# Steady nucleation rate of copper on a TaN electrode

## The problem

**Lecturer:** Copper is deposited on a flat TaN electrode by the reaction $\mathrm{Cu^{2+}}+2e^-\to\mathrm{Cu}$, so each atom takes $z=2$ electrons of charge $-e$. The temperature is $T=$ 298 K. The overpotential is $\eta=E_{\mathrm{eq}}-E=$ 60 mV, where $E$ is the electrode potential and $E_{\mathrm{eq}}$ the equilibrium potential of bulk copper in the same electrolyte, so $\eta$ is positive for deposition. We use a model in which all the following values are assumed.

| Parameter | Assumed value |
|---|---|
| Volume per deposited atom, $\Omega$ | 0.012 nm³ |
| Free energy of the copper–electrolyte interface, $\gamma$ | 0.5 J/m² |
| Cosine of the contact angle measured through the copper, $\cos\theta$ | 0.5 |
| Density of nucleation sites, $N_0$ | 10¹⁵ cm⁻² |
| Exchange current density on copper, $i_0$ | 1 mA/cm² |
| Cathodic transfer coefficient, $\alpha$ | 0.5 |

Find (a) the critical cluster size and the barrier, (b) the steady nucleation rate $J$ per unit area with its Zeldovich factor, (c) the difference between that rate and the sum over discrete sizes, and (d) the overpotential that multiplies the rate by 1000.

**Student:** Those data do not fix a rate until you say what a cluster is and how it grows.

**Lecturer:** Four premises settle that.

1. A cluster of $n\ge1$ atoms is a spherical cap of volume $n\Omega$. Both $\gamma$ and $\theta$ are independent of size and potential, and there is no line tension or strain energy.
2. Clusters gain and lose one atom at a time by direct exchange with the electrolyte. Atoms attach to the curved surface with the flux $\Phi=(i_0/ze)\exp(\alpha ze\eta/k_BT)$, whatever its curvature.
3. Temperature, overpotential and the ion concentration at the surface are constant. Clusters are dilute and independent, so the density of free sites stays at $N_0$.
4. Single atoms are held at their equilibrium density. A cluster that reaches $M=$ 60 atoms is counted as a nucleus and leaves the population.

The TaN enters through the assumed $\theta$ and $N_0$, so every result below belongs to this model and is not a property of the real materials.

## (a) The barrier

**Lecturer:** Turning an ion and $z$ electrons into an atom of bulk copper lowers the free energy by $\Delta\mu=ze\eta$. Against that stands the cost of the interfaces. A cap with radius of curvature $r$ has the curved area $A=2\pi r^2(1-\cos\theta)$, the base area $\pi r^2\sin^2\theta$ and the volume $\tfrac43\pi r^3f$, where

$$f=\frac{2-3\cos\theta+\cos^3\theta}{4}=\frac{(2+\cos\theta)(1-\cos\theta)^2}{4}.$$

**Student:** The base replaces a TaN–electrolyte interface by a copper–TaN interface. You gave me neither energy.

**Lecturer:** Their difference is what enters. By Young's equation, the replacement changes the free energy by $-\gamma\cos\theta$ per unit area. The total interface term is therefore

$$2\pi r^2\gamma(1-\cos\theta)-\pi r^2\gamma\cos\theta\sin^2\theta=4\pi r^2\gamma f.$$

Eliminate $r$ with $n\Omega=\tfrac43\pi r^3f$. The work of forming a cluster on an empty site becomes

$$\Delta G_n=-n\,\Delta\mu+a\,n^{2/3},\qquad a=\gamma\,(36\pi f\Omega^2)^{1/3}.\tag{1}$$

Treat $n$ as continuous. The derivative vanishes where $\Delta\mu=\tfrac23an^{-1/3}$, and the second derivative is negative, so this is a maximum. Marking its values with a star,

$$n^*=\left(\frac{2a}{3\Delta\mu}\right)^3,\qquad r^*=\frac{2\gamma\Omega}{\Delta\mu},\qquad \Delta G^*=\frac{n^*\Delta\mu}{2}=\frac{16\pi f\gamma^3\Omega^2}{3\Delta\mu^2}.\tag{2}$$

Our data give $f=$ 0.1562, $\Delta\mu=$ 0.120 eV, $k_BT=$ 25.68 meV and $a=$ 0.4261 eV. Then

- $n^*=$ [2 × 0.4261 eV / (3 × 0.120 eV)]³ = 13.26,
- $r^*=$ 2 × 0.5 J/m² × 1.20 × 10⁻²⁹ m³ / (1.923 × 10⁻²⁰ J) = 0.624 nm,
- $\Delta G^*=$ 13.26 × 0.120 eV / 2 = 0.796 eV.

The reduced barrier is $g=\Delta G^*/k_BT=$ 30.99.

## (b) The steady rate

**Student:** Then I would multiply the number of critical clusters by the frequency at which they gain an atom, and stop.

**Lecturer:** That counts forward steps and ignores the backward ones. Let $c_n$ be the actual number of $n$-atom clusters per unit area, $w_n=\Phi A_n$ the attachment frequency of a cluster with curved area $A_n$, and $u_n$ its detachment frequency. The net flux from size $n$ to size $n+1$ and the balance for $2\le n\le M-1$ are the Becker–Döring equations,

$$J_n=w_nc_n-u_{n+1}c_{n+1},\qquad \frac{dc_n}{dt}=J_{n-1}-J_n.\tag{3}$$

Detailed balance fixes the detachment frequencies through the equilibrium densities $C_n$:

$$u_{n+1}C_{n+1}=w_nC_n,\qquad C_n=N_0\exp(-\Delta G_n/k_BT).\tag{4}$$

**Student:** I object to the word equilibrium. The electrode is held away from $E_{\mathrm{eq}}$, and your $C_n$ grows without bound at large $n$.

**Lecturer:** The electrode and the electrolyte act as reservoirs at fixed electrochemical potentials. For one cluster exchanging atoms with them, the ratio of the forward and backward frequencies is the Boltzmann factor of that step, whatever the other clusters do. Equation (4) states that ratio. The $C_n$ are the formal solution that makes every $J_n$ vanish, normalised to empty sites with $\Delta G_0=0$. We use them as weights and do not require the electrode to hold them.

For a large cluster, $\Delta G_{n+1}-\Delta G_n\to-\Delta\mu$, so $u_{n+1}/w_n\to\exp(-ze\eta/k_BT)$. The net deposition current density on it tends to

$$ze\,\frac{w_n-u_{n+1}}{A_n}\to i_0\left[e^{\alpha ze\eta/k_BT}-e^{-(1-\alpha)ze\eta/k_BT}\right].$$

Thus (4) reproduces the Butler–Volmer law for bulk copper.

**Student:** That still leaves one unknown density for every size.

**Lecturer:** They cancel in a sum. In the steady state, (3) makes all the $J_n$ equal to one value $J$. Insert (4) and divide by $w_nC_n$:

$$\frac{J}{w_nC_n}=\frac{c_n}{C_n}-\frac{c_{n+1}}{C_{n+1}}.\tag{5}$$

Add these equations from $n=1$ to $M-1$. The right side collapses to $c_1/C_1-c_M/C_M$, which equals 1 because premise 4 sets $c_1=C_1$ and $c_M=0$. Hence

$$J=\left[\sum_{n=1}^{M-1}\frac{1}{w_nC_n}\right]^{-1}.\tag{6}$$

The largest terms come from the sizes near the top of the barrier, where $C_n$ is smallest.

**Student:** To get a closed form you will have to pull $w_n$ out of the sum, although it grows as $n^{2/3}$.

**Lecturer:** We can keep that dependence. Add three conditions: $g\gg1$, the peak of the summand spans several sizes, and it lies well inside the interval from 1 to $M$. Replace the sum by an integral and put $x=(n/n^*)^{1/3}$. From (1) and (2),

$$\Delta G_n=\Delta G^*(3x^2-2x^3),\qquad w_n=w^*x^2,\qquad dn=3n^*x^2\,dx.$$

The factors $x^2$ cancel. With $x=1+y$ we have $3x^2-2x^3=1-3y^2-2y^3$, and with $C^*=N_0e^{-g}$,

$$\frac1J=\frac{3n^*}{w^*C^*}\int e^{-3gy^2}\,e^{-2gy^3}\,dy.\tag{7}$$

The Gaussian confines $y$ to values of order $g^{-1/2}$, where $2gy^3$ is itself of order $g^{-1/2}$. To leading order, replace the second exponential by 1 and extend the integral over all $y$. It then equals $\sqrt{\pi/3g}$, and

$$J=w^*C^*Z,\qquad Z=\left[\frac{\Delta G^*}{3\pi k_BT\,n^{*2}}\right]^{1/2}.\tag{8}$$

The pure number $Z$ is the Zeldovich factor. Since the second derivative of (1) at the maximum is $\Delta G''=-\Delta\mu/3n^*$, it can also be written $Z=(|\Delta G''|/2\pi k_BT)^{1/2}$. Comparing (8) with (6) shows that $1/Z$ is the effective number of sizes that contribute to the sum.

The numbers are

- $\Phi=$ (10 A/m² / 3.20 × 10⁻¹⁹ C) × exp(2.336) = 323 nm⁻² s⁻¹,
- $A^*=2\pi r^{*2}(1-\cos\theta)=$ 1.224 nm²,
- $w^*=\Phi A^*=$ 395 s⁻¹,
- $C^*=$ 10¹⁵ cm⁻² × exp(−30.99) = 34.9 cm⁻²,
- $Z=\sqrt{g/3\pi}\,/\,n^*=$ 0.137, so that $1/Z=$ 7.31.

The rate is

$J=$ 395 s⁻¹ × 34.9 cm⁻² × 0.137 = **1890 cm⁻² s⁻¹**.

## (c) The discrete sum

**Student:** You integrated over a peak some 7.3 sizes wide, centred on a cluster with a fractional number of atoms. Why should I trust that?

**Lecturer:** We can evaluate (6) term by term with the same $w_n$ and $C_n$. It gives 1878 cm⁻² s⁻¹, against 1887 cm⁻² s⁻¹ from (8). The closed form is higher by 0.46 %. Doubling $M$ leaves the printed figures of the sum unchanged.

Equation (7) accounts for the difference. Expand $e^{-2gy^3}=1-2gy^3+2g^2y^6-\dots$ and integrate term by term. The odd term gives zero. The Gaussian has variance $1/6g$, so its mean of $y^6$ is $15/(6g)^3$, and

$$J\simeq\frac{w^*C^*Z}{1+5/(36g)}.\tag{9}$$

Here $5/(36g)$ is 0.45 %, which is nearly all of the difference. Both calculations rest on premise 1, so this comparison tests the step from (6) to (8) within the model.

**Student:** I still distrust the size of $Z$. At the top of the barrier, gaining and losing an atom are about equally likely. I would expect a factor of 1/2, and you have 0.137.

**Lecturer:** Your half appears in the population. Call the left side of (5) $p_n$; by (6) it is the share of size $n$ in the sum. Adding (5) from $n$ up to $M-1$ gives

$$\frac{c_n}{C_n}=\sum_{m=n}^{M-1}p_m.$$

| $n$ | $\Delta G_n/k_BT$ | $w_n$ (s⁻¹) | $p_n$ | $c_n/C_n$ |
|---|---|---|---|---|
| 5 | 25.15 | 206 | 0.0008 | 0.9999 |
| 9 | 29.73 | 305 | 0.0502 | 0.9595 |
| 13 | 30.98 | 390 | 0.1374 | 0.5849 |
| 14 | 30.95 | 410 | 0.1272 | 0.4475 |
| 17 | 30.25 | 466 | 0.0555 | 0.1342 |
| 21 | 28.16 | 537 | 0.0059 | 0.0110 |

The ratio $c_n/C_n$ passes through 1/2 between 13 and 14 atoms, the two sizes on either side of $n^*$. But the net flux in (5) depends on the *drop* of this ratio from one size to the next. The fall from 1 to 0 is spread over about $1/Z$ steps, so the drop across the top step is about $Z$. Indeed $p_{13}$ agrees with $Z$ to within 1 %.

## (d) Changing the overpotential

**Student:** All three factors in (8) depend on $\eta$. Do I have to recompute each one?

**Lecturer:** Two of the dependences cancel. Equations (2) and (8) give

$$Z=\frac{\Delta\mu^2}{8\pi\Omega\sqrt{f\gamma^3k_BT}},\qquad A^*=\frac{8\pi\gamma^2\Omega^2(1-\cos\theta)}{\Delta\mu^2}.$$

Their product is independent of $\Delta\mu$. Using $(1-\cos\theta)/\sqrt f=2/\sqrt{2+\cos\theta}$,

$$J=K\exp\left[\frac{\alpha ze\eta}{k_BT}-\frac{16\pi f\gamma^3\Omega^2}{3k_BT\,(ze\eta)^2}\right],\qquad K=\frac{2N_0\Omega\,i_0}{ze}\sqrt{\frac{\gamma}{(2+\cos\theta)\,k_BT}}.\tag{10}$$

The prefactor is $K=$ 5.22 × 10¹⁵ cm⁻² s⁻¹. Because $d\Delta G^*/d\Delta\mu=-2\Delta G^*/\Delta\mu=-n^*$, the slope is

$$\frac{d\ln J}{d\eta}=\frac{ze}{k_BT}\,(n^*+\alpha).\tag{11}$$

At 60 mV this is 77.9 V⁻¹ × 13.76 = 1070 V⁻¹, or one decade of rate per 2.15 mV.

**Student:** Then a factor of 1000 takes another 6.45 mV.

**Lecturer:** It takes more, because $n^*$ falls as $\eta^{-3}$ and the slope (11) falls with it. Write the new overpotential as $\eta_2=s\eta$ and take the ratio of the two rates $J_2$ and $J$ from (10):

$$\ln\frac{J_2}{J}=\frac{\alpha ze\eta}{k_BT}\,(s-1)+g\left(1-\frac1{s^2}\right).$$

The right side increases with $s$, so there is a single root. Setting the left side to ln 1000 = 6.908 gives $s=$ 1.127, and therefore $\eta_2=$ **67.6 mV**, an increase of 7.65 mV. There the critical size is 9.25 atoms and the barrier is 24.4 $k_BT$. Equation (10) gives a rate of 1.89 × 10⁶ cm⁻² s⁻¹, and the discrete sum (6), evaluated at both overpotentials, rises by a factor of 998.7.

The plot below shows the rate against $\eta$ at $T=$ 298 K with the assumed parameters held fixed; on its logarithmic scale the closed form (10) and the discrete sum (6) cannot be told apart. Your estimate follows the tangent at 60 mV, which reaches the target rate $J_2$ at 66.4 mV. The rate itself bends below that line as the critical cluster shrinks, and reaches $J_2$ only at 67.6 mV.

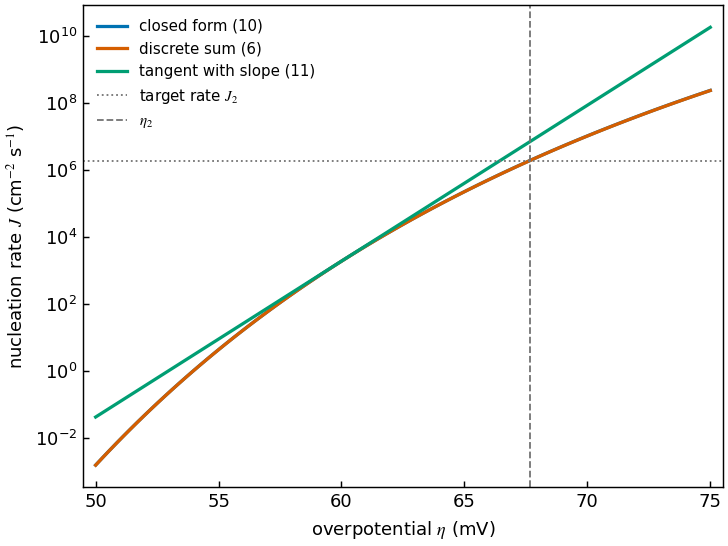

